STATIC DENSITY FLUCTUATIONS OF A GLASS: FROM S(Q→0) TO RAYLEIGH LOSS

Conventions
- N identical scattering units at positions r_j occupy a volume V; ρ = N/V is the mean number density and k is Boltzmann's constant.
- For Q ≠ 0, S(Q) = (1/N)⟨|Σ_j exp(−iQ·r_j)|²⟩. S(0) denotes the limit Q → 0 taken after V → ∞.
- δ(r) is the relative density fluctuation [ρ(r) − ρ]/ρ, and δ_Q = (1/V)∫δ(r) exp(−iQ·r) d³r. Hence S(Q) = N⟨|δ_Q|²⟩.
- In a liquid ⟨…⟩ is the equilibrium average. In a glass it averages over thermal motion and over independently cooled samples.
- The system is uniform and isotropic on average, external stress is zero, and statistics are classical.

PROBLEM 1. Counting units in a sphere

Let g(r) be the pair distribution function and h = g − 1. Show that the number N_R of units in a sphere of radius R obeys Var(N_R)/⟨N_R⟩ → S(0) as R → ∞. Find the leading correction for the trial function h = −exp(−r/a).

Solution

Separating self and distinct pairs gives the density correlation

⟨δρ(r)δρ(r′)⟩ = ρ δ_D(r − r′) + ρ² h(|r − r′|),

where δ_D is the Dirac function. Its Fourier transform, divided by ρ, is

S(Q) = 1 + ρ∫h(r) exp(−iQ·r) d³r.

The variance is the double integral of the correlation over the sphere. For a given separation r, the fraction of the sphere that overlaps its shifted copy is

γ(r) = 1 − 3r/(4R) + r³/(16R³) for r < 2R, and 0 beyond.

Therefore

Var(N_R)/⟨N_R⟩ = 1 + ρ∫h(r) γ(r) d³r.

If |h| and r|h| are integrable over space, γ → 1 may be inserted as R → ∞, and the right side becomes 1 + ρ∫h d³r = S(0).

For the trial function,

S(Q) = 1 − 8πρa³/(1 + Q²a²)², so S(0) = 1 − 8πρa³.

The term −3r/(4R) in γ gives the leading correction:

Var(N_R)/⟨N_R⟩ − S(0) → 18πρa⁴/R.

It is a surface effect, since it falls as area over volume.

PROBLEM 2. The compressibility limit in equilibrium

A region of a one-component fluid exchanges units and energy with its surroundings at temperature T and chemical potential μ. Show that S(0) = ρkTκ_T, with κ_T = (1/ρ)(∂ρ/∂P)_T. Check the result on a lattice gas.

Solution

The probability of N units is proportional to Z_N exp(μN/kT), where Z_N is the canonical partition function. Differentiating ⟨N⟩ with respect to μ gives

Var(N) = kT (∂⟨N⟩/∂μ)_{T,V}.

At constant T the Gibbs–Duhem relation reads dP = ρ dμ. Hence

(∂ρ/∂μ)_T = ρ(∂ρ/∂P)_T = ρ²κ_T,

Var(N)/⟨N⟩ = (kT/ρ)·ρ²κ_T = ρkTκ_T.

By Problem 1 the left side is S(0) for a large region:

S(0) = ρkTκ_T (equilibrium fluid).

Check. Let cells of volume v each hold zero or one unit, without further interaction, with mean filling c = ρv. The count in m cells is binomial, so

Var(N)/⟨N⟩ = mc(1 − c)/(mc) = 1 − c.

The grand partition function gives P = −(kT/v) ln(1 − c). Then ∂P/∂ρ = kT/(1 − c), and ρkTκ_T = kT/(∂P/∂ρ) = 1 − c. Both routes agree.

PROBLEM 3. Vibrations about a fixed structure

Now fix the structure of an isotropic solid, and let its reference density be uniform. It has isothermal bulk modulus K∞ and shear modulus G∞. Which modulus controls S(0)?

Solution

A density wave of wave vector Q along x comes from a displacement u(x) along x. Transverse displacements leave the density unchanged to first order. The only nonzero strain component is e = du/dx, and δ = −e to first order.

The volume strain is e. The deviatoric strain has diagonal elements 2e/3, −e/3, −e/3, whose squares sum to 2e²/3. The energy density is

½K∞e² + G∞·(2e²/3) = ½M∞e², with M∞ = K∞ + 4G∞/3.

M∞ is the longitudinal modulus. Shear stiffness enters because a plane density wave cannot compress the solid equally in all directions.

A real density wave contains δ_Q and its complex conjugate at −Q. Its energy is V M∞|δ_Q|², with two quadratic terms, one each for the real and imaginary parts. Equipartition assigns kT/2 to each:

⟨|δ_Q|²⟩ = kT/(V M∞),

S(0) = N⟨|δ_Q|²⟩ = ρkTκ∞, with κ∞ = 1/M∞.

For G∞ > 0, κ∞ is smaller than 1/K∞. The compressibility that belongs in the vibrational part of S(0) is thus the longitudinal compliance.

PROBLEM 4. Freezing the structural part

In the melt the structure also rearranges. Let ξ_Q be the density wave that the current structure would have without vibrations, and take the energy of a pair Q, −Q as

E = V[M∞|δ_Q − ξ_Q|² + A|ξ_Q|²].

(a) Fix A from equilibrium.
(b) On cooling, let ξ_Q stop moving at the fictive temperature T_f, while vibrations stay in equilibrium at T < T_f. Treat ρ, M∞ and A as independent of temperature. Find S(0) of the glass.
(c) Bound the result by two equilibrium-type expressions.

Solution

(a) The real parts of δ_Q and ξ_Q form a quadratic form with matrix

B = [[M∞, −M∞], [−M∞, M∞ + A]].

Their covariance matrix is ½(kT/V)B⁻¹, and the first diagonal element of B⁻¹ is 1/M∞ + 1/A. Adding the equal contribution of the imaginary part,

⟨|δ_Q|²⟩ = (kT/V)(κ∞ + 1/A).

Problem 2 requires this to equal kTκ_T/V. Hence 1/A = κ_T − κ∞, which is the relaxational compressibility. It must be positive for the melt to be stable against structural fluctuations.

(b) Write δ_Q = ξ_Q + η_Q, where η_Q is the vibrational part. At T_f the energy separates into A|ξ_Q|² and M∞|η_Q|², so the two parts are independent. The frozen part keeps

⟨|ξ_Q|²⟩ = kT_f(κ_T − κ∞)/V.

The vibrational part follows the current temperature:

⟨|η_Q|²⟩ = kTκ∞/V.

The cross term averages to zero, because η_Q has zero mean for every frozen ξ_Q. Multiplying the sum by N gives

S(0) = ρk[T_f(κ_T − κ∞) + Tκ∞] (glass).

Here κ_T belongs to the equilibrium melt at T_f. At T = T_f the expression returns ρkT_fκ_T, so S(0) is continuous. On cooling through T_f its slope dS(0)/dT drops from ρkκ_T to ρkκ∞.

(c) Subtraction gives

S(0) − ρkTκ_T = ρk(T_f − T)(κ_T − κ∞) > 0,
ρkT_fκ_T − S(0) = ρk(T_f − T)κ∞ > 0.

The glass therefore scatters more than the equilibrium formula at T with the melt's κ_T would give, and less than the melt did at T_f.

PROBLEM 5. From S(0) to the scattering coefficient

Light of vacuum wavelength λ crosses a transparent medium of refractive index n. Assume that its optical relative permittivity ε = n² depends on density alone, through a scalar photoelastic coefficient p: a volume strain e changes 1/ε by pe. Assume S(Q) = S(0) up to the largest scattering vector, Q = 4πn/λ. Find the scattered power per unit volume and unit incident intensity, τ, for single scattering.

Solution

With e = −δ, the change of 1/ε is −δε/n⁴ = −pδ. Hence

δε = n⁴pδ.

The same coefficient applies to frozen and vibrational density changes, by the assumption that density alone sets ε.

Let k₀ = 2π/λ. The incident field of amplitude E₀ induces the extra polarisation ε₀ δε E₀, where ε₀ is the vacuum permittivity. To first order in δε, the scattered field at distance r has amplitude

E_s = E₀ k₀² sin θ |D_Q|/(4πr), D_Q = ∫δε exp(−iQ·r) d³r,

where θ is the angle between the incident polarisation and the outgoing direction. Both waves travel in the same medium, so the intensity ratio is |E_s/E₀|². The integral of sin²θ over all directions is 8π/3, so

τ = (k₀⁴/16π²)(8π/3)⟨|D_Q|²⟩/V = (8π³/3λ⁴)⟨|D_Q|²⟩/V.

As a check, a small sphere of radius b with constant δε has |D_Q| = (4πb³/3)|δε|. The resulting cross-section k₀⁴|D_Q|²/(6π) equals that of a Rayleigh sphere to order δε².

For the density fluctuations D_Q = V n⁴p δ_Q, and ⟨|δ_Q|²⟩ = S(0)/N. Therefore

τ = (8π³/3λ⁴) n⁸p² S(0)/ρ.

Inserting the glass result,

τ = (8π³/3λ⁴) n⁸p² k[T_f(κ_T − κ∞) + Tκ∞].

The number density cancels, so the choice of scattering unit does not affect τ. Replacing the bracket by T_fκ_T gives an upper estimate, by Problem 4(c).

PROBLEM 6. A model amorphous oxide layer at room temperature

A thick amorphous oxide layer on a wafer carries light of wavelength 1550 nm at 298 K. Treat it as an unbounded model glass made of one kind of unit, with these assumed parameters:

- density of units ρ = 2.2 × 10²⁸ m⁻³
- fictive temperature T_f = 1500 K
- equilibrium bulk modulus of the melt at T_f, 1/κ_T = 14 GPa
- fixed-structure moduli K∞ = 40 GPa and G∞ = 30 GPa
- refractive index n = 1.45 and photoelastic coefficient p = 0.25

Find (a) S(0), (b) the rms relative density fluctuation in a cube of side 100 nm, (c) the scattering loss, and (d) the change of loss if T_f is 1300 K (assumed) with all other parameters kept.

Solution

(a) The longitudinal modulus is M∞ = K∞ + 4G∞/3 = 80.0 GPa. The compressibilities are

κ_T = 7.14 × 10⁻¹¹ Pa⁻¹,
κ∞ = 1.25 × 10⁻¹¹ Pa⁻¹.

The two parts of S(0) are

frozen: ρkT_f(κ_T − κ∞) = 0.0268,
vibrational: ρkTκ∞ = 0.00113.

Their sum is S(0) = 0.0280. The frozen part supplies 96.0 % of it. Using ρkTκ_T at 298 K with the melt's κ_T would give 0.00647, too small by a factor of 4.33.

Below T_f the curve for the glass leaves the equilibrium line and runs parallel to the vibrational part, so the gap between these two is the frozen part. Plotted is S(0) against temperature, with T_f = 1500 K and with ρ, κ_T and κ∞ held at the values of the model layer.

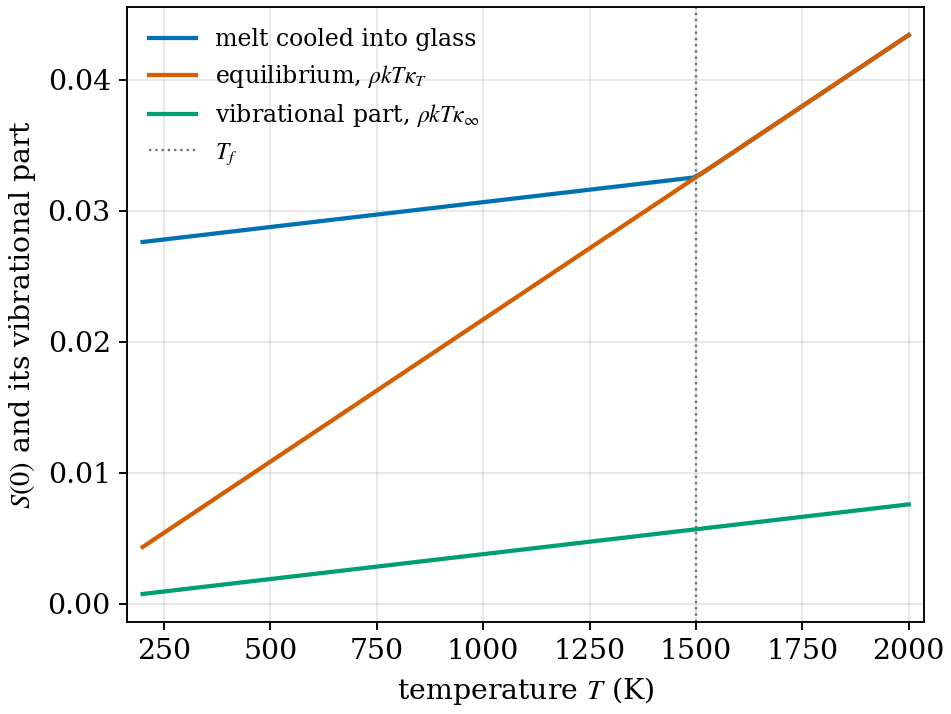

(b) Take the cube to be large compared with the correlation range. Problem 1 then gives Var(N) = ⟨N⟩S(0), with ⟨N⟩ = ρL³ = 2.20 × 10⁷. The rms relative fluctuation is

√[S(0)/(ρL³)] = 3.57 × 10⁻⁵.

(c) The formula of Problem 5 gives

τ = 2.23 × 10⁻⁵ m⁻¹.

If scattering is the only loss, the intensity falls as exp(−τx) along the path x. In decibels the loss per length is 10τ log₁₀(e), here 0.0966 dB/km. The upper estimate with T_fκ_T gives 0.112 dB/km, which is larger by a factor of 1.16.

(d) Only the frozen term changes. The loss becomes 0.0843 dB/km, a reduction of 12.8 %. The relative reduction is smaller than that of T_f itself, 13.3 %, because the vibrational term stays at the temperature of the layer.

For this model layer the density fluctuations at room temperature are mainly a record of the melt at T_f:

S(0) = ρk[T_f(κ_T − κ∞) + Tκ∞], with κ∞ = 1/(K∞ + 4G∞/3).